## Internal surface of randomly overlapping pores

A porous low-permittivity film is modelled as a solid skeleton from which spheres of equal radius $R$ have been cut. The sphere centres are placed independently and uniformly, with mean number $n$ per film volume, and the spheres may overlap. The model describes the interior of the film; its outer faces are left out.

The following conventions hold throughout.

- The total porosity $P$ is the fraction of the film volume that lies in at least one sphere. Isolated and connected pores both count.
- The internal area $s$ is the area of the boundary between pores and skeleton, divided by the total film volume, skeleton and pores together. Its unit is an inverse length.
- The radius $R$ belongs to a single sphere, not to a cavity formed by several merged spheres.
- The volume of one sphere is $v = 4\pi R^3/3$, and $\eta = nv$ is the summed volume of all spheres per film volume, with overlaps counted repeatedly.

### Problem 1: Porosity from the density of centres

Place $N$ centres in a periodic box of volume $V$ whose edges are longer than $2R$. Find the probability that a given point lies in the skeleton, and let the box grow at fixed $n = N/V$.

**Solution.** A point lies in a given sphere if the centre of that sphere is at a distance less than $R$. The centre must then fall in a ball of volume $v$ around the point, which has probability $v/V$. The point lies in the skeleton if all $N$ centres miss this ball. Since the centres are independent, the probability is

$$
\left(1-\frac{v}{V}\right)^{N} = \left(1-\frac{\eta}{N}\right)^{N} \longrightarrow e^{-\eta} \qquad (N\to\infty).
$$

All points of the box are equivalent, so this probability is also the mean volume fraction of the skeleton:

$$
1-P = e^{-\eta}, \qquad \eta = -\ln(1-P).
$$

For $\eta>0$ the inequality $1-e^{-\eta}<\eta$ gives $P<\eta$. The difference $\eta-P$ is the surplus from counting overlaps repeatedly.

### Problem 2: The exposed part of each sphere

Any part of a sphere's surface that lies inside other spheres bounds no skeleton. Find the mean exposed area per sphere and from it the internal area $s$. Then compare $s$ with the rate at which $P$ grows with $R$ at fixed $n$.

**Solution.** Take a point on the surface of one chosen sphere. It is exposed if none of the other $N-1$ centres lies within a distance $R$ of it. These centres are independent of the chosen one, so the probability is

$$
\left(1-\frac{v}{V}\right)^{N-1} \longrightarrow e^{-\eta}.
$$

The exposed fraction of a sphere's surface thus has the mean $e^{-\eta} = 1-P$. Integration of this probability over the sphere gives a mean exposed area $4\pi R^2 e^{-\eta}$. Two sphere surfaces with different centres meet at most in a circle, which has no area, so no exposed area is counted twice. With $n$ spheres per volume,

$$
s = 4\pi R^2 n\, e^{-\eta}.
$$

For the comparison, differentiate $P = 1-\exp(-4\pi R^3 n/3)$ at fixed $n$:

$$
\left(\frac{\partial P}{\partial R}\right)_{n} = 4\pi R^2 n\,e^{-\eta} = s.
$$

When every radius grows by $dR$, the pore volume per film volume therefore grows by $s\,dR$, the internal area times the thickness of the layer removed.

### Problem 3: Internal area as a function of porosity

Eliminate $n$ in favour of $P$. Compare the result with the internal area of separate spheres of the same radius at the same porosity.

**Solution.** Since $4\pi R^2 = 3v/R$, the area of Problem 2 becomes

$$
s = \frac{3}{R}\,\eta\,e^{-\eta}.
$$

Insertion of $\eta = -\ln(1-P)$ from Problem 1 gives

$$
\boxed{\,s = -\frac{3}{R}\,(1-P)\ln(1-P)\,}
$$

The logarithm is negative for $0<P<1$, so $s$ is positive.

Separate spheres have the area $4\pi R^2$ for each volume $v$, hence $s_{\text{sep}} = 3P/R$. The ratio is

$$
\frac{s}{s_{\text{sep}}} = \frac{\eta e^{-\eta}}{1-e^{-\eta}} = \frac{\eta}{e^{\eta}-1}.
$$

It tends to 1 as $\eta\to0$ and is below 1 for every $\eta>0$, because $e^{\eta}-1>\eta$. At equal porosity and radius, overlapping pores thus have less internal area than separate ones.

### Problem 4: The largest area at fixed radius

Keep $R$ fixed and vary the porosity through the number of spheres. Find the porosity of largest internal area and the value reached there.

**Solution.** The derivative is

$$
\left(\frac{\partial s}{\partial P}\right)_{R} = \frac{3}{R}\left[1+\ln(1-P)\right].
$$

It vanishes at $1-P = 1/e$, where $e$ is the base of the natural logarithm. The second derivative, $-3/[R(1-P)]$, is negative on the whole interval $0<P<1$, so this point is the maximum:

$$
P_{\max} = 1-\frac1e, \qquad s_{\max} = \frac{3}{eR}.
$$

The porosity at the maximum is 0.632, whatever the radius. There $\eta = 1$: the summed sphere volume equals the film volume. Below this porosity a further sphere adds on average more area than it destroys by cutting into existing walls; above it the reverse holds.

### Problem 5: Growth of the pores at fixed centres

Let damage remove a layer of thickness $\delta$ from every pore wall, while the remaining skeleton stays in place and the film volume is unchanged. The initial radius is $R_0$ and the initial porosity $P_0$. Show that the model keeps its form. Find the porosity and internal area as functions of $g = R/R_0$, and the porosity at which the area is largest along this path.

**Solution.** After the removal, the pores contain every point within a distance $\delta$ of an original pore. A point has this property if it lies within $R_0+\delta$ of some centre. The new pore space is therefore a set of overlapping spheres with the same centres and the radius $R = R_0+\delta$. The density $n$ is unchanged, and

$$
\eta = \eta_0 g^3, \qquad \eta_0 = -\ln(1-P_0).
$$

The porosity and the area follow from Problems 1 and 3:

$$
P = 1-(1-P_0)^{g^3}, \qquad s = \frac{3\eta_0}{R_0}\,g^2 e^{-\eta_0 g^3}.
$$

Differentiation of the area gives

$$
\frac{ds}{dg} = \frac{3\eta_0}{R_0}\,g\left(2-3\eta_0 g^3\right)e^{-\eta_0 g^3}.
$$

The bracket changes from positive to negative at $\eta = \eta_0 g^3 = 2/3$. The maximum along the path thus lies at

$$
P_* = 1-e^{-2/3}, \qquad R_* = R_0\left(\frac{2}{3\eta_0}\right)^{1/3}, \qquad s_* = \frac{2}{R_*}\,e^{-2/3}.
$$

It is reached if $P_0<P_*$ and the growth continues to $R_*$; for $P_0\ge P_*$ the area falls from the start. The value $P_*$ = 0.487 is smaller than the $1-1/e$ of Problem 4. The two maxima differ because different quantities are held fixed. Here the radius grows with the porosity, and the prefactor $3/R$ falls, so the area turns down earlier.

Division by the initial area $s_0$ gives

$$
\frac{s}{s_0} = g^2\,(1-P_0)^{g^3-1}.
$$

### Problem 6: A plasma-damaged film

Plasma damage has enlarged the pore radius of a model film from $R_0$ = 1 nm to $R_1$ = 1.5 nm. The initial porosity is assumed to be $P_0$ = 0.25. The damage acts on all pore walls as in Problem 5.

(a) Find the porosity and the internal area before and after the damage.

(b) Decide whether the area passed through a maximum on the way.

(c) Find the initial porosity for which the same growth would leave the area unchanged.

**Solution.** (a) The initial summed sphere volume is $\eta_0 = -\ln(1-P_0)$ = 0.288, which corresponds to $n$ = 0.0687 centres per nm³. The growth factor $g_1 = R_1/R_0$ = 1.50 raises this volume by the factor $g_1^3$ = 3.375, to $\eta_1$ = 0.971. The formulas of Problem 5 give the first and last rows of the table; the middle row is the maximum along the growth path.

| State | Radius (nm) | Porosity | Internal area (nm⁻¹) |
|---|---|---|---|
| Before damage | 1 | 0.25 | 0.647 |
| Largest area | 1.32 | 0.487 | 0.776 |
| After damage | 1.5 | 0.621 | 0.735 |

The area has changed by the factor $s_1/s_0$ = 1.14. This factor has two parts:

$$
\frac{s_1}{s_0} = \frac{R_0}{R_1}\;\frac{\eta_1 e^{-\eta_1}}{\eta_0 e^{-\eta_0}}.
$$

The larger radius alone, at unchanged porosity, would contribute the factor 0.667. The higher porosity contributes 1.70, which outweighs it.

The relation $s = (\partial P/\partial R)_n$ provides a check. The integral of $s$ over the radius from $R_0$ to $R_1$ must equal the volume fraction removed, and both are 0.371.

(b) The radius $R_*$ lies between $R_0$ and $R_1$, so the area did pass through a maximum. At the end of the damage it is falling with further growth, although the final porosity is still below $1-1/e$. The fixed-radius bound of Problem 4 is $3/(eR_1)$ = 0.736 nm⁻¹, and the final area amounts to 99.96 percent of it. Being close to this bound does not stop the decline, because the bound itself falls as $1/R$.

The plot below shows the internal area against the porosity for the fixed radii $R_0$ = 1 nm and $R_1$ = 1.5 nm, and for pores growing around fixed centres with $n$ = 0.0687 nm⁻³. The growth path leaves the curve for $R_0$ at the initial porosity and meets the curve for $R_1$ at the final one. At that meeting point the path is already past its own maximum, while the curve for $R_1$ is still just short of its peak.

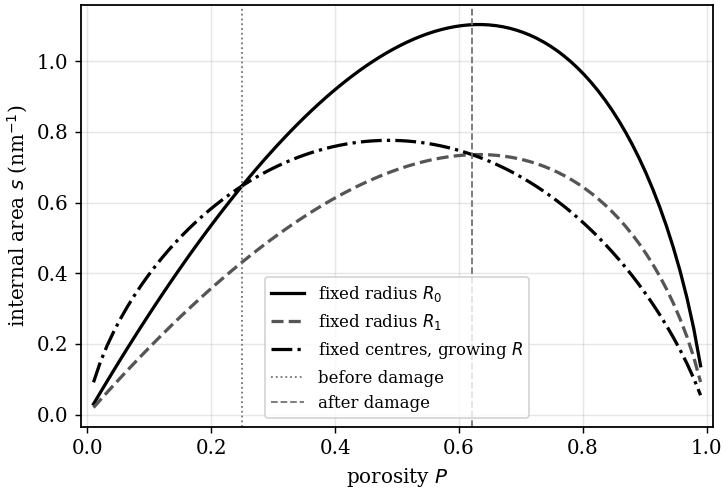

(c) Setting $s_1/s_0 = 1$ in the ratio of Problem 5 gives

$$
P_{\text{eq}} = 1-g_1^{-2/(g_1^3-1)}.
$$

For the present growth factor this is 0.289. The ratio $s_1/s_0$ decreases as $P_0$ increases, since $g_1^3-1>0$. A film with an initial porosity below $P_{\text{eq}}$ therefore ends with more internal area than it had, and one above $P_{\text{eq}}$ ends with less. The assumed film lies below this value, in agreement with the increase found in (a).